Parity of quadrupolar orders and the third-order satellite shift

1. Conventions

A nuclear spin I sits in a static electric field gradient and a static magnetic field. All energies are divided by h and are frequencies. The unit vector n lies along the field axis, with its sense chosen so that the Zeeman term is +ν₀ n·I with ν₀ > 0. The label m is the eigenvalue of n·I from which a level grows as the quadrupole coupling is turned on.

The principal axes of the field gradient are X, Y, Z. The reduced tensor v is symmetric and traceless, with principal values

v_Z = 1, v_X = −(1 − η)/2, v_Y = −(1 + η)/2, 0 ≤ η ≤ 1.

With ν_Q = 3C_Q/[2I(2I − 1)], taken positive, the Hamiltonian is

H = ν₀ n·I + Q, Q = (ν_Q/3) I·v·I = (ν_Q/6)[3I_Z² − I(I + 1) + η(I_X² − I_Y²)].

The ratio x = ν_Q/ν₀ is the expansion parameter. The energy of order k is E_k(m) = ν₀ xᵏ e_k(m), where e_k(m) depends on η and n.

2. Results

(a) Parity. For every I, η and n,

E_k(−m) = (−1)^(k−1) E_k(m).

(b) Transitions. In the frequency E(m) − E(−m) all odd orders vanish. The mirror satellites m ↔ m − 1 and 1 − m ↔ −m have equal shifts in even orders and opposite shifts in odd orders.

(c) Ranks. As a function of n, the third-order energy contains the ranks 0, 2, 4 and 6 at most. Its rank-0 part is proportional to 1 − η².

(d) Smallest half-integer model. For I = 3/2, ν_Q = C_Q/2. Write the satellites as ν₊ = E(3/2) − E(1/2) and ν₋ = E(−1/2) − E(−3/2). With u = n·v·n and w = n·v²·n, their third-order shifts are

δ₃(ν₊) = −δ₃(ν₋) = −(ν_Q³/2ν₀²) u [(3 + η²)/12 + w − 5u²/4],

and the mean over all directions is

⟨δ₃(ν₊)⟩ = −(1 − η²) ν_Q³/(70 ν₀²).

3. The four-level model in closed form

Spin 3/2 is the smallest half-integer spin with a quadrupole term: for spin 1/2 each I_i² equals 1/4, so Q is proportional to the trace of v and vanishes. Let n lie along Z. Then Q couples levels that differ by two units of m, and H splits into two 2 × 2 blocks.

Block {3/2, −1/2}: diagonal elements 3ν₀/2 + ν_Q/2 and −ν₀/2 − ν_Q/2.
Block {1/2, −3/2}: diagonal elements ν₀/2 − ν_Q/2 and −3ν₀/2 + ν_Q/2.

The off-diagonal element is ην_Q/(2√3) in both. With

R₊ = √[(ν₀ + ν_Q/2)² + η²ν_Q²/12],
R₋ = √[(ν₀ − ν_Q/2)² + η²ν_Q²/12],

the four levels are

E(3/2) = ν₀/2 + R₊, E(−1/2) = ν₀/2 − R₊,
E(1/2) = −ν₀/2 + R₋, E(−3/2) = −ν₀/2 − R₋.

Changing the sign of ν_Q exchanges R₊ and R₋. The three single-quantum frequencies are

central: E(1/2) − E(−1/2) = R₊ + R₋ − ν₀,
satellites: ν₊ = ν₀ + (R₊ − R₋), ν₋ = ν₀ − (R₊ − R₋).

The central frequency is therefore even in ν_Q, and the satellite displacements from ν₀ are odd in ν_Q and opposite to each other. These statements hold before any expansion.

The expansion of the square root gives

R₊/ν₀ = 1 + x/2 + η²x²/24 − η²x³/48 + …,

and R₋ follows from x → −x. Hence

E₁(±3/2) = ν_Q/2, E₁(±1/2) = −ν_Q/2,
E₂(3/2) = E₂(1/2) = η²ν_Q²/(24ν₀), E₂(−3/2) = E₂(−1/2) = −η²ν_Q²/(24ν₀),
E₃(±3/2) = −η²ν_Q³/(48ν₀²), E₃(±1/2) = +η²ν_Q³/(48ν₀²).

Orders one and three are even in m and order two is odd, as (a) states. The satellite displacement is

(R₊ − R₋)/ν₀ = x − η²x³/24 − (η²/96)(1 − η²/4)x⁵ − ….

For η > 0 the radicands vanish at complex x of modulus √[12/(3 + η²)], which is the radius of convergence. For η = 0 the levels are linear in ν_Q, and the third-order shift along Z is zero.

4. Numbers for the model

Take a model spin-3/2 nucleus in a crystalline gate oxide, with an assumed C_Q of 15 MHz, an assumed η of 0.5 and an assumed ν₀ of 100 MHz. Then ν_Q = 7.50 MHz and x = 0.0750, inside the convergence radius 1.92.

For n along Z, the displacements E(m) − mν₀ and their first three orders are, in kHz:

m = 3/2: total 3755.647; orders 3750.000, 5.859, -0.220
m = 1/2: total -3743.913; orders -3750.000, 5.859, 0.220
m = −1/2: total -3755.647; orders -3750.000, -5.859, 0.220
m = −3/2: total 3743.913; orders 3750.000, -5.859, -0.220

The totals come from the square roots. Beyond first order, the closed form displaces ν₊ by −440.03 Hz. The third-order term gives −439.45 Hz, and the third and fifth orders together give −440.03 Hz.

The mean over all directions, from (d), is −452 Hz for ν₊ and 452 Hz for ν₋. The isotropic third-order separation ν₋ − ν₊ is thus 904 Hz, or 9.04 ppm of ν₀. At fixed ν_Q it falls as 1/ν₀² in hertz and as 1/ν₀³ in ppm.

5. Proof of the parity theorem

Divide H by ν₀ and write h(x) = n·I + xq, with q = Q/ν_Q. At x = 0 the eigenvalues m are distinct. The eigenvalue ε_m(x) that starts at m is therefore analytic near x = 0:

ε_m(x) = m + x e₁(m) + x² e₂(m) + x³ e₃(m) + ….

Time reversal Θ is antiunitary and satisfies ΘIΘ⁻¹ = −I. The operator q is quadratic in I with real coefficients, so ΘqΘ⁻¹ = q. It follows that

Θh(x)Θ⁻¹ = −n·I + xq = −h(−x).

If ψ is an eigenvector of h(x) with eigenvalue ε_m(x), then Θψ is an eigenvector of h(−x) with eigenvalue −ε_m(x). At x = 0 this eigenvalue is −m. Therefore

ε₋ₘ(−x) = −ε_m(x).

Comparison of the coefficients of xᵏ gives (−1)ᵏ e_k(−m) = −e_k(m), which is (a).

For a symmetric transition, e_k(m) − e_k(−m) = [1 + (−1)ᵏ] e_k(m), which vanishes for odd k. For mirror satellites,

e_k(1 − m) − e_k(−m) = (−1)ᵏ [e_k(m) − e_k(m − 1)].

This proves (b). It also follows that a change of sign of C_Q exchanges the frequencies of two mirror satellites and leaves the frequency of each symmetric transition unchanged. The set of these frequencies is therefore the same for both signs of C_Q.

6. Proof of the rank rule

The energy of order k is a polynomial of degree k in the components of v in a frame with its third axis along n. A product of k rank-2 tensors contains ranks up to 2k, so E_k contains no rank above 2k as a function of n.

Odd ranks are excluded by time reversal. The operator Θ turns H(n) into H(−n). It turns the state with n·I = m into the state with n·I = −m, for which (−n)·I = m. The level with label m thus has the same energy for n and −n, and its expansion contains even ranks alone. In third order these are 0, 2, 4 and 6.

The rank-0 part is the mean over all n. It is unchanged when v is rotated, and it is cubic in v. The cubic rotational invariants of a symmetric 3 × 3 tensor are combinations of Tr v³, Tr v Tr v² and (Tr v)³. Since Tr v = 0, Tr v³ remains, and

Tr v³ = 3 det v = 3(1 − η²)/4.

This proves (c) for every I. At η = 1 the principal values are 1, 0 and −1, so v → −v is a mere rotation, and every odd-order invariant must vanish.

7. Third order for any direction, I = 3/2

Choose axes x, y, z with z along n. In the order 3/2, 1/2, −1/2, −3/2 the matrix of Q has the rows

(q₀, a, b, 0)
(a*, −q₀, 0, b)
(b*, 0, −q₀, −a)
(0, b*, −a*, q₀)

with q₀ = ν_Q u/2, a = (ν_Q/√3)(v_xz − i v_yz) and b = (ν_Q/√3)[(v_xx − v_yy)/2 − i v_xy].

Third-order perturbation theory reads

E₃(m) = Σ Q_mj Q_jl Q_lm/[(E_m − E_j)(E_m − E_l)] − Q_mm Σ |Q_mj|²/(E_m − E_j)²,

where j and l differ from m and the denominators contain Zeeman energies. The level 3/2 couples to 1/2 through a and to −1/2 through b. These two partners are not coupled to each other, and both have the diagonal element −q₀. Hence

E₃(3/2) = −2q₀(|a|² + |b|²/4)/ν₀².

For the level 1/2 the partners 3/2 and −3/2 are likewise uncoupled and have the diagonal element +q₀, so E₃(1/2) has the same size and the opposite sign. The difference is

δ₃(ν₊) = −q₀(4|a|² + |b|²)/ν₀².

Two relations remove a and b. First, w = u² + v_xz² + v_yz² gives |a|² = ν_Q²(w − u²)/3. Second, multiplication of the matrix by itself shows that Q² is (q₀² + |a|² + |b|²) times the unit matrix. Its value, taken along Z, gives

q₀² + |a|² + |b|² = ν_Q²(3 + η²)/12.

Therefore 4|a|² + |b|² = ν_Q²[(3 + η²)/12 + w − 5u²/4], which yields the shift in (d). For n along Z, u = w = 1 and the bracket is η²/12. The shift becomes −η²ν_Q³/(24ν₀²), in agreement with the closed form.

For the mean over directions, the fourth and sixth moments of a unit vector and Tr v = 0 give

⟨u⟩ = 0, ⟨uw⟩ = 2 Tr v³/15 = (1 − η²)/10, ⟨u³⟩ = 8 Tr v³/105 = 2(1 − η²)/35.

Thus ⟨uw − 5u³/4⟩ = (1 − η²)(1/10 − 1/14) = (1 − η²)/35, and the prefactor −1/2 leads to −1/70.

For η = 0 and an angle θ between n and Z, the shift splits into Legendre polynomials P_L(cos θ):

δ₃(ν₊) = (ν_Q³/ν₀²)[−1/70 − (5/28)P₂ + (18/385)P₄ + (45/308)P₆].

All four allowed ranks occur. At θ = 0 they add to zero, although the isotropic part does not vanish.

How does the third-order shift of each satellite change as the field turns away from Z? The plot shows δ₃(ν₊) and δ₃(ν₋) for I = 3/2 and η = 0, in units of ν_Q³/ν₀², together with the mean of δ₃(ν₊) over all directions. The two curves are mirror images that vanish at θ = 0, are largest in size near θ = 31° and change sign where u = 0, and the mean is small compared with their extremes.

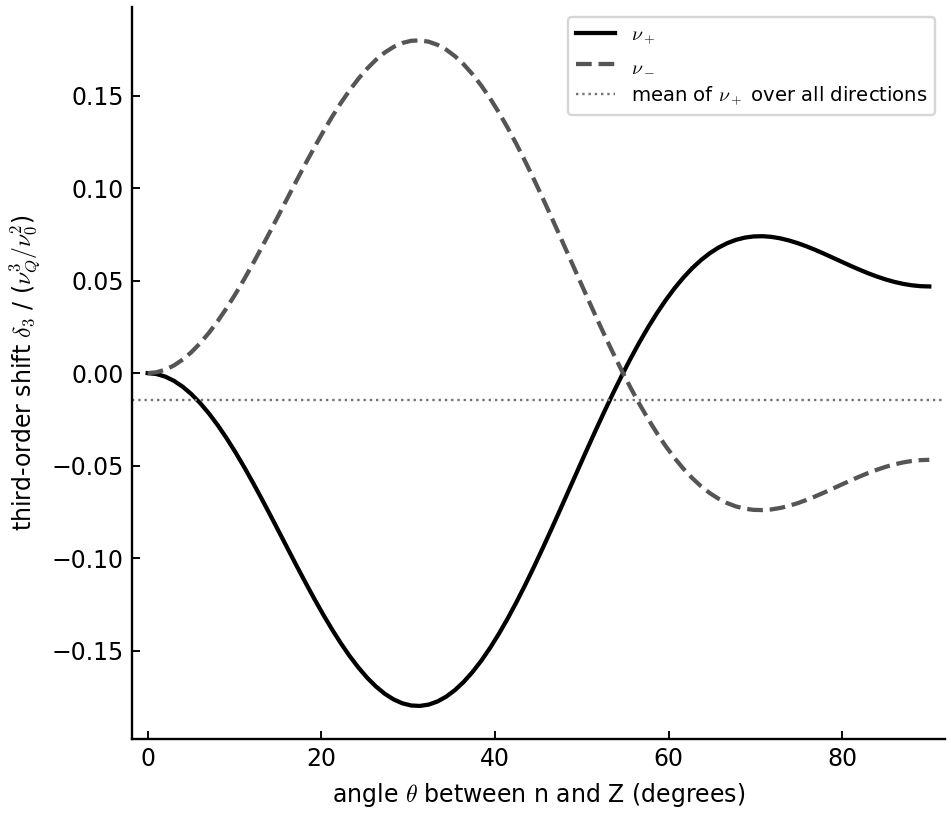

8. Consequence for STMAS

Satellite-transition magic-angle spinning (STMAS) correlates satellite and central frequencies. Assume that the spin follows its instantaneous levels, and that its phase is the time integral of the instantaneous frequency. Over one turn of the rotor, a rank-L term is then multiplied by P_L(1/√3), with the values 0, −7/18 and 2/9 for L = 2, 4 and 6. The first-order satellite shift ν_Q u has rank 2 and averages to zero.

The second-order shifts follow from the same matrix:

satellites: 2|a|²/ν₀ = (ν_Q²/ν₀)(2/3)(w − u²),
central: (|b|² − 2|a|²)/ν₀ = (ν_Q²/ν₀)[(3 + η²)/12 − w + 3u²/4].

Since w contains ranks 0 and 2, rank 4 comes from u² alone, with weights −2/3 and 3/4. The combination (satellite) + (8/9)(central) therefore has no second-order rank-4 term. Under magic-angle spinning its second-order part is isotropic.

The third-order part cannot be cancelled in this way. By parity the central transition has none, so no multiple of its frequency changes the third-order shift of the satellite. For η = 0 and a rotor axis at angle β to Z, the combination with ν₊ keeps

(ν_Q³/ν₀²)[−1/70 − P₄(cos β)/55 + (5/154)P₆(cos β)].

The combination with ν₋ keeps the negative of this. For general η the isotropic parts of the two combinations lie

ν_Q³(1 − η²)/(35ν₀²)

apart, which is the separation of 904 Hz found for the model in section 4.